# Stress birefringence of an oxide film on 4H-SiC

Dear colleague,

An initially isotropic film under equal biaxial stress $s$ becomes optically uniaxial, with its optic axis along the film normal. To first order in $s$,

$$n_\parallel-n_\perp=\frac{n^3}{2}\,(p_{12}-p_{11})\,\frac{(1+\nu)\,s}{E}.$$

Here $n_\parallel$ is the index for electric displacement $\mathbf D$ in the film plane, $n_\perp$ the index for $\mathbf D$ along the normal, and $n$ the index of the unstressed film at the same temperature. Below are two derivations, then the case of an oxide cooled from 1300 °C.

## Conventions

The axes $x$ and $y$ lie in the film and $z$ is its normal. Tension is positive. The film has Young's modulus $E$ and Poisson ratio $\nu$. Its top surface is free and the stress is uniform, so $\sigma_{xx}=\sigma_{yy}=s$ and all other stress components vanish.

The relative impermeability tensor $B$ is defined by $\mathbf E_{\rm field}=B\,\mathbf D/\varepsilon_0$. Without stress it is $1/n^2$ times the unit tensor. The strain-optic coefficients $p_{11}$ and $p_{12}$ are defined by

$$\Delta B_{xx}=p_{11}\varepsilon_{xx}+p_{12}(\varepsilon_{yy}+\varepsilon_{zz})$$

and its cyclic permutations.

For a plane wave with unit wave normal $\hat{\mathbf k}$ in a nonmagnetic medium, Maxwell's equations give $\mathbf D=\varepsilon_0 n_w^2\,\mathbf E_{\rm field,t}$, where the subscript t marks the part transverse to $\hat{\mathbf k}$ and $n_w$ is the index of that wave. Hence

$$(B\,\mathbf D)_{\rm t}=\frac{1}{n_w^2}\,\mathbf D .$$

A wave with $\mathbf D$ along a principal axis $i$ of $B$ therefore has the index $B_{ii}^{-1/2}$.

## First derivation: strains, component by component

Hooke's law for the biaxial stress gives

$$\varepsilon_{xx}=\varepsilon_{yy}=\frac{(1-\nu)s}{E},\qquad \varepsilon_{zz}=-\frac{2\nu s}{E}.$$

Inserted into the strain-optic law, these strains yield

$$\Delta B_{xx}=\Delta B_{yy}=\frac{s}{E}\left[(1-\nu)p_{11}+(1-3\nu)p_{12}\right],$$

$$\Delta B_{zz}=\frac{2s}{E}\left[(1-\nu)p_{12}-\nu p_{11}\right].$$

There is no shear strain, so $x$, $y$ and $z$ are principal axes. Expanding $(1/n^2+\Delta B)^{-1/2}$ to first order gives $\Delta n=-\tfrac12 n^3\Delta B$. The two index changes are thus

$$\Delta n_\parallel=-\frac{n^3s}{2E}\left[(1-\nu)p_{11}+(1-3\nu)p_{12}\right],$$

$$\Delta n_\perp=-\frac{n^3s}{E}\left[(1-\nu)p_{12}-\nu p_{11}\right].$$

In their difference, the coefficient of $p_{11}$ inside the bracket is $(1-\nu)+2\nu=1+\nu$, and that of $p_{12}$ is $(1-3\nu)-2(1-\nu)=-(1+\nu)$. Therefore

$$n_\parallel-n_\perp=-\frac{n^3s}{2E}(1+\nu)(p_{11}-p_{12}),$$

which is the stated result.

## Second derivation: symmetry and two coupled waves

This route treats the birefringence as a coupling between two waves of equal speed. Send light along $y$, in the film plane, so that $\mathbf D$ lies in the $xz$ plane. Split the stress, written as its diagonal entries in the order $x,y,z$:

$$(s,\,s,\,0)=\left(\tfrac s2,\,s,\,\tfrac s2\right)+\left(\tfrac s2,\,0,\,-\tfrac s2\right).$$

**The first part.** A quarter turn about $y$ leaves this stress unchanged and exchanges the $x$ and $z$ directions. In an isotropic medium it gives $\Delta B_{xx}=\Delta B_{zz}$. A half turn about $x$ also leaves it unchanged but reverses $z$, so $\Delta B_{xz}=0$. This part shifts both waves equally.

**The second part.** Introduce the diagonal directions

$$\hat{\mathbf u}=\frac{\hat{\mathbf x}+\hat{\mathbf z}}{\sqrt2},\qquad \hat{\mathbf v}=\frac{\hat{\mathbf x}-\hat{\mathbf z}}{\sqrt2}.$$

In these axes the second part is a pure shear, with $\sigma_{uu}=\sigma_{vv}=0$ and $\sigma_{uv}=s/2$. With shear modulus $G$, the engineering shear strain is $\gamma=2\varepsilon_{uv}=s/(2G)$. A half turn about $u$ reverses the sign of this shear but leaves $\Delta B_{uu}$ and $\Delta B_{vv}$ as they are. A response linear in the shear must then have $\Delta B_{uu}=\Delta B_{vv}=0$. What remains is the coupling

$$\kappa=\Delta B_{uv}=p_{44}\gamma=\frac{p_{44}\,s}{2G},$$

which defines $p_{44}$.

**The waves.** In the basis $(u,v)$ the wave equation becomes

$$\begin{pmatrix}\beta&\kappa\\ \kappa&\beta\end{pmatrix}\begin{pmatrix}D_u\\D_v\end{pmatrix}=\frac1{n_w^2}\begin{pmatrix}D_u\\D_v\end{pmatrix},$$

where $\beta$ equals $1/n^2$ plus terms of first order in $s$. The solution $D_u=D_v$ points along $x$ and has eigenvalue $\beta+\kappa$. The solution $D_u=-D_v$ points along $z$ and has eigenvalue $\beta-\kappa$. Hence

$$n_\parallel-n_\perp=(\beta+\kappa)^{-1/2}-(\beta-\kappa)^{-1/2}=-n^3\kappa=-\frac{n^3p_{44}\,s}{2G}$$

to first order in $s$. The stress dependence of $\beta$ enters this difference at second order, because $\kappa$ is itself of first order.

**The constants.** To express $p_{44}$ through $p_{11}$ and $p_{12}$, take the strain with diagonal entries $(\gamma/2,0,-\gamma/2)$. Its engineering shear in the $uv$ axes is $\gamma$. The definitions of $p_{11}$ and $p_{12}$ give $\Delta B_{xx}=-\Delta B_{zz}=(p_{11}-p_{12})\gamma/2$, so

$$\Delta B_{uv}=\tfrac12(\Delta B_{xx}-\Delta B_{zz})=\tfrac12(p_{11}-p_{12})\gamma .$$

Thus $p_{44}=(p_{11}-p_{12})/2$. With the isotropic elastic relation $G=E/[2(1+\nu)]$,

$$n_\parallel-n_\perp=-\frac{n^3}{2}(p_{11}-p_{12})\frac{(1+\nu)s}{E},$$

in agreement with the first derivation.

## Your film after cooling

Consider a model oxide on the basal face of 4H-SiC. The hexagonal axis is then normal to the film, so the thermal expansion of the substrate is equal in all in-plane directions. Let the film be stress-free at 1300 °C, remain elastic during cooling to 20 °C, and follow the in-plane strain of a substrate that it does not deform. With constant expansion coefficients $\alpha_f$ (film) and $\alpha_s$ (substrate) and temperature change $\Delta T<0$, the elastic in-plane strain is

$$\varepsilon_\parallel=(\alpha_s-\alpha_f)\,\Delta T,\qquad s=\frac{E\,\varepsilon_\parallel}{1-\nu}.$$

The free thermal strain of the isotropic film favours no direction, so the elastic strain alone sets the birefringence:

$$n_\parallel-n_\perp=\frac{n^3}{2}(p_{12}-p_{11})\,\frac{1+\nu}{1-\nu}\,(\alpha_s-\alpha_f)\,\Delta T .$$

Young's modulus has cancelled. It is needed for the stress, but not for the birefringence at a given thermal mismatch.

All material parameters of this model are assumed:

| Assumed parameter | Value |
|---|---|
| $n$ | 1.46 |
| $p_{11}$ | 0.12 |
| $p_{12}$ | 0.27 |
| $\nu$ | 0.17 |
| $E$ | 72 GPa |
| $\alpha_f$ | 5.0 × 10⁻⁷ K⁻¹ |
| $\alpha_s$ | 4.0 × 10⁻⁶ K⁻¹ |

The model then gives:

| Quantity | Result |
|---|---|
| Stress $s$ | −0.389 GPa |
| $\Delta n_\parallel$ | 0.00195 |
| $\Delta n_\perp$ | 0.00342 |
| $n_\parallel-n_\perp$ | −0.00147 |

The stress is compressive because $\alpha_s>\alpha_f$ and $\Delta T<0$. Both indices rise, and the index for polarization along the normal rises more. This order follows from $p_{12}>p_{11}$; with $p_{12}<p_{11}$ the same compression would reverse it. Keeping the square roots unexpanded gives a difference of −0.00148, which departs from the first-order value by 0.55 %.

To turn the difference $n_\parallel-n_\perp$ into a stress, divide it by

$$C=\frac{n^3(p_{12}-p_{11})(1+\nu)}{2E},$$

which is 0.00379 GPa⁻¹ in this model.

The direction of the light matters. For a wave normal at angle $\theta$ to $z$ inside the film, the wave polarized perpendicular to the plane of incidence has index $n_\parallel$. The other wave has $\mathbf D$ along $(\cos\theta,0,-\sin\theta)$, and its index $n_p$ obeys

$$\frac1{n_p^2}=B_{xx}\cos^2\theta+B_{zz}\sin^2\theta .$$

To first order in $s$ this gives $n_\parallel-n_p=(n_\parallel-n_\perp)\sin^2\theta$. At normal incidence the film shows no birefringence, whatever the size of $s$, so a measurement of the birefringence needs light that does not travel along the normal.

The angle $\theta$ is varied in the figure, which shows the first-order index changes of the two waves relative to the unstressed index $n$, with the stress fixed at −0.389 GPa and the other parameters as in the table. The curves meet at normal incidence and separate as the light tilts away from the normal. Their gap is widest for light travelling in the film plane, where $n_p$ reaches $n_\perp$.

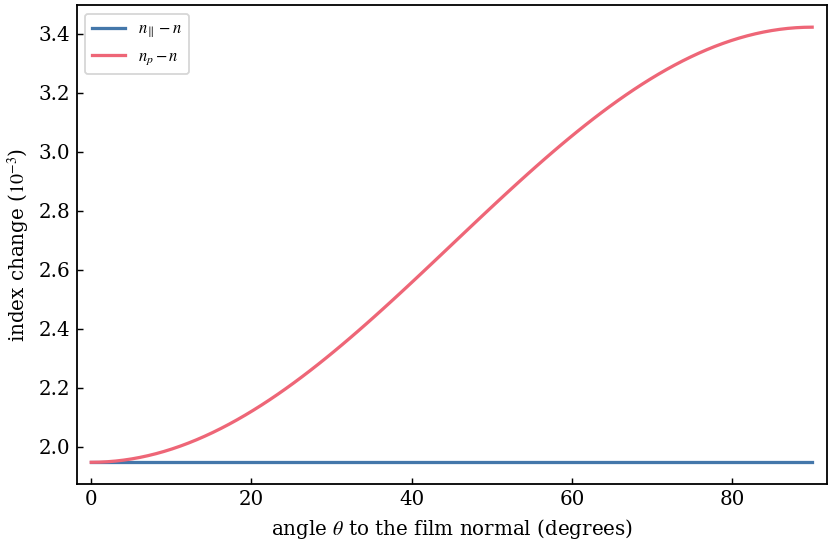

## What each route assumes

Both routes assume a nonmagnetic film, isotropic before stressing, with linear elasticity, a linear strain-optic response, a uniform equal biaxial stress and a free surface. Both keep first order in $s$.

- **The first route** needs the complete strain state, including the contraction or expansion along the normal, and all of $E$, $\nu$, $p_{11}$ and $p_{12}$. In return it gives each index separately.
- **The second route** needs rotational symmetry and two constants, $G$ and $p_{44}$. It does not use the normal strain of the film, and it gives the difference of the indices without their common shift. The isotropic relations for $G$ and $p_{44}$ enter at the end, to put the result in the same constants as the first.

The thermal estimate adds the premises of a stress-free start at 1300 °C, elastic cooling, constant expansion coefficients and a substrate that the film does not deform.